An electron sits on a donor molecule D and can move to an acceptor A of equal energy. Between them stands a bridge of $N$ identical sites, each higher in energy by $\Delta G_B$. There are two ways across. In *hopping*, the electron borrows heat from its surroundings, climbs onto the bridge and walks along it, stopping at every site. In *superexchange*, it tunnels from D to A in a single step, without ever settling on the bridge. The rates below were calculated for a model bridge, not a particular molecule.

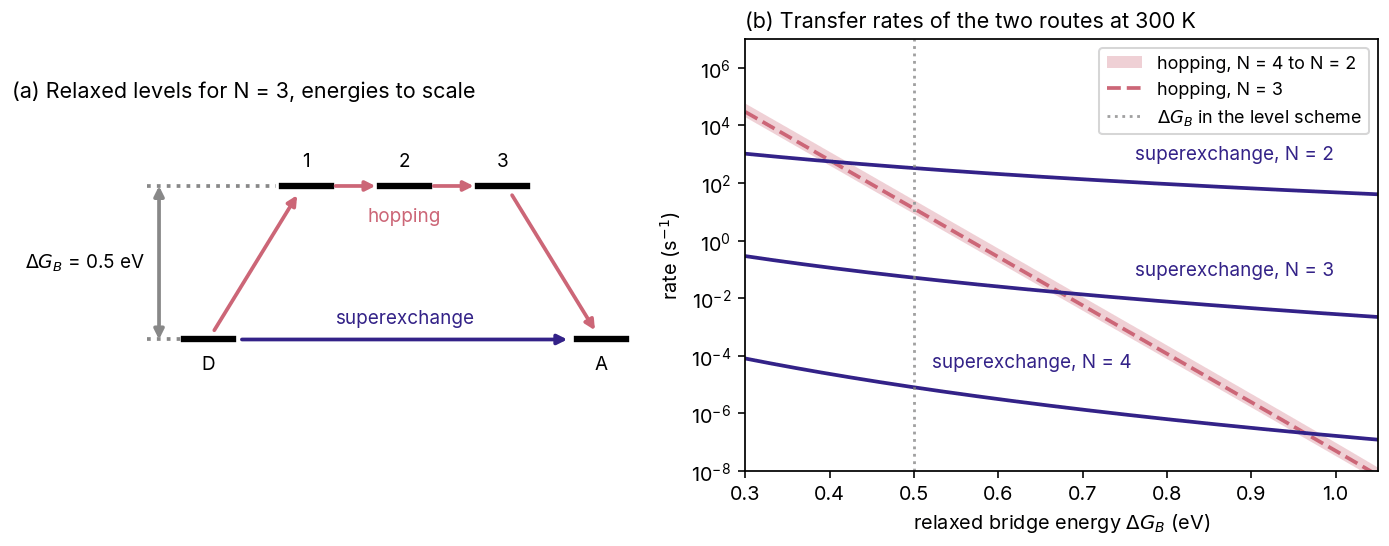

Start on the dotted line in panel (b) and move straight down from one blue curve to the next. Each extra site costs superexchange nearly four powers of ten. The tunnelling amplitude is multiplied by a small factor for every site, here about $1/80$, and the rate goes as the amplitude squared: $(1/80)^2 = 1/6400$.

Now look at what the same change of length does to hopping. All its rates from $N=2$ to $N=4$ fit inside the narrow pink band. The climb is paid for once, however long the bridge; further sites only add more steps, and the times for steps add up instead of multiplying.

Height is where hopping pays. The dashed line falls from $10^4$ to $10^{-8}\ \text{s}^{-1}$ while $\Delta G_B$ rises by about 0.71 eV. That is twelve powers of ten, or 0.06 eV for each. The Boltzmann factor $e^{-\Delta G_B/kT}$, the chance of finding enough heat for the climb, predicts just this: a tenfold drop for every $kT\ln 10 = 0.0259\ \text{eV}\times 2.30 \approx 0.06$ eV at 300 K. The blue curves sink far more gently, since a tunnelling electron needs no heat to get up onto the bridge.

So each route has its own territory, and the borders are the points where the dashed line cuts the blue curves. To the left of a crossing, hopping is faster for that length; to the right, superexchange is.

How far should the border move when the bridge gains one site? Superexchange loses about four powers of ten, and hopping loses as much when the bridge is raised by $4\times 0.06 \approx 0.24$ eV. Measure the distance between neighbouring crossings: it is a little larger, because the blue curves also fall as you move right.

The hopping rates are rough, because the model lets the electron settle on every site, which is doubtful at the two ends of the bridge. Yet the line is so steep that a tenfold error would shift a crossing by only about 0.07 eV.

Use the borders to choose a route for a bridge at 0.6 eV, first with two sites, then with three. One added site changes the winner.